# Does a nitride-strip bath need more bleed when silicon arrives in batches?

**Question**

I strip LPCVD nitride in a 40 litre bath, in batches of 50 wafers with 150 nm of nitride each. For silicon release rate $G$, well-mixed volume $V$, and equal silica-free feed and bleed $q$, I get

$$C(t)=\frac{G}{q}+\left(C_0-\frac{G}{q}\right)e^{-qt/V}.$$

To stay below the saturation concentration $C_s$ in the long run, I therefore need $q>G/C_s$. But my wafers release silicon during the strip and not between batches. Can I just put the average release into $G$?

**Answer**

The average release gives the right mean concentration, but the peak is higher, and the peak must stay below $C_s$. The minimum bleed therefore goes up.

### Where constant release enters

Let $C$ be the mass of dissolved silicon per volume. With constant $V$, all released silicon staying dissolved, and the bleed as its sole exit, the balance is

$$V\frac{dC}{dt}=G(t)-qC.$$

With $k=q/V$, its solution is

$$C(t)=C_0e^{-kt}+\frac1V\int_0^t G(s)\,e^{-k(t-s)}\,ds.$$

Your formula follows when $G$ is taken outside the integral. That is the step that requires constant release.

### The batch cycle

Now let each batch release a silicon mass $M$ at the constant rate $M/\tau$ during a strip time $\tau$. Batches start at intervals $T>\tau$, and the bleed runs throughout. In the repeating cycle, the concentration rises from $C_{\min}$ to $C_{\max}$ during the strip, then decays:

$$C_{\max}=\frac{M}{q\tau}+\left(C_{\min}-\frac{M}{q\tau}\right)e^{-k\tau},\qquad
C_{\min}=C_{\max}e^{-k(T-\tau)}.$$

Eliminating $C_{\min}$ gives

$$C_{\max}=\frac{M}{q\tau}\,\frac{1-e^{-k\tau}}{1-e^{-kT}}.$$

Any deviation from this cycle shrinks by the factor $e^{-kT}$ per interval, so this is the long-term peak. A bath that starts free of silicon approaches it from below.

Integrating the balance over one full cycle makes the left side vanish, so the mean concentration is $M/(qT)=\bar G/q$, where $\bar G=M/T$. Your criterion, with $G=\bar G$, keeps this mean below $C_s$.

### The first correction

For small $kT$, expand both exponentials to second order:

$$\frac{1-e^{-k\tau}}{1-e^{-kT}}
=\frac{\tau}{T}\,\frac{1-k\tau/2+\dots}{1-kT/2+\dots}
=\frac{\tau}{T}\left[1+\frac{k(T-\tau)}{2}+\dots\right].$$

Multiplying by $M/(q\tau)$ and using $k=q/V$ gives

$$\boxed{C_{\max}\simeq\frac{\bar G}{q}+\Delta C,\qquad
\Delta C=\frac{M}{2V}\left(1-\frac{\tau}{T}\right)}$$

To this order, the offset $\Delta C$ does not depend on the bleed. Setting the peak below saturation gives, for $\Delta C<C_s$,

$$q>\frac{\bar G}{C_s-\Delta C}.$$

As $\tau\to T$, release becomes continuous, $\Delta C$ vanishes, and your criterion returns.

### How large it is in your bath

Your question leaves some parameters open, so the following numbers belong to a model bath. I assume:

- wafers of diameter 300 mm, with the stated nitride thickness on both faces and edges left out;
- stoichiometric Si₃N₄ of density 3.0 g/cm³;
- $C_s=$ 120 mg/L, counted as silicon;
- a strip time of 30 min and a batch interval of 75 min.

The silicon mass fraction $w$ of Si₃N₄ is 0.601, from atomic masses of 28.085 amu for Si and 14.007 amu for N. For $N$ wafers of diameter $D$, nitride thickness $d$ and density $\rho$,

$$M=2N\,\frac{\pi D^2}{4}\,d\,\rho\,w,$$

which is 1.91 g per batch. One batch released into the bath without bleed would raise the concentration by $M/V=$ 47.8 mg/L.

| Quantity | Value |
|---|---:|
| Bleed from the constant-release criterion, $\bar G/C_s$ | 212 cm³/min |
| First correction to the peak, $\Delta C$ | 14.3 mg/L |
| Full peak at the constant-release bleed | 134 mg/L |
| Bleed with the first correction | 241 cm³/min |
| Bleed from the full peak formula | 241 cm³/min |

The last row solves $C_{\max}=C_s$ numerically. The solution is unique because both $(1-e^{-k\tau})/(q\tau)$ and $1/(1-e^{-kT})$ fall as $q$ rises.

The plot below shows the mean and the full peak concentration in the repeating cycle against the bleed, with $M=$ 1.91 g, $V=$ 40 L, $\tau=$ 30 min and $T=$ 75 min held fixed. The mean falls to $C_s$ at 212 cm³/min, but the peak is still above it there and reaches it only at 241 cm³/min.

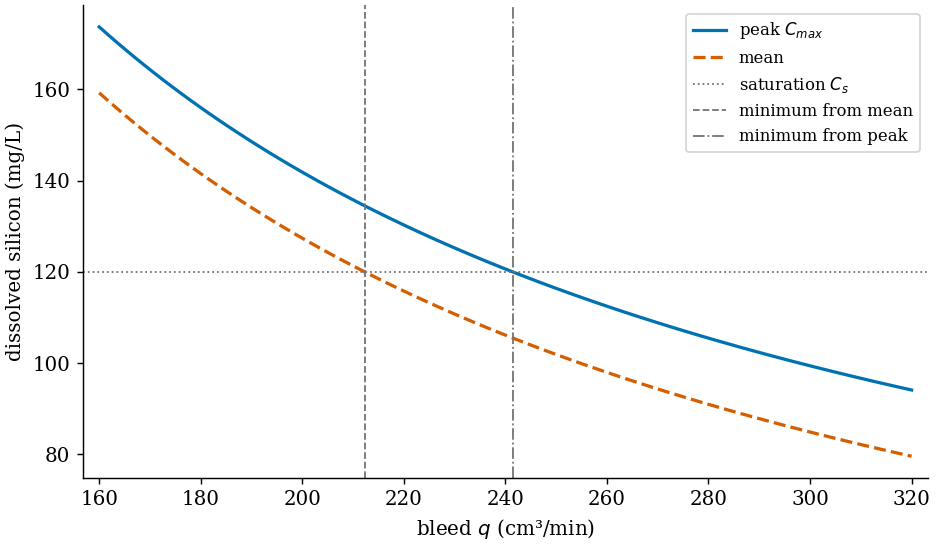

So at the bleed your criterion calls the minimum, the model bath in its repeating cycle exceeds saturation at the end of each strip. The first correction raises the required bleed by 13.6%, and the full formula raises it by 13.7%. Use the average release for the mean, but set the bleed by the peak.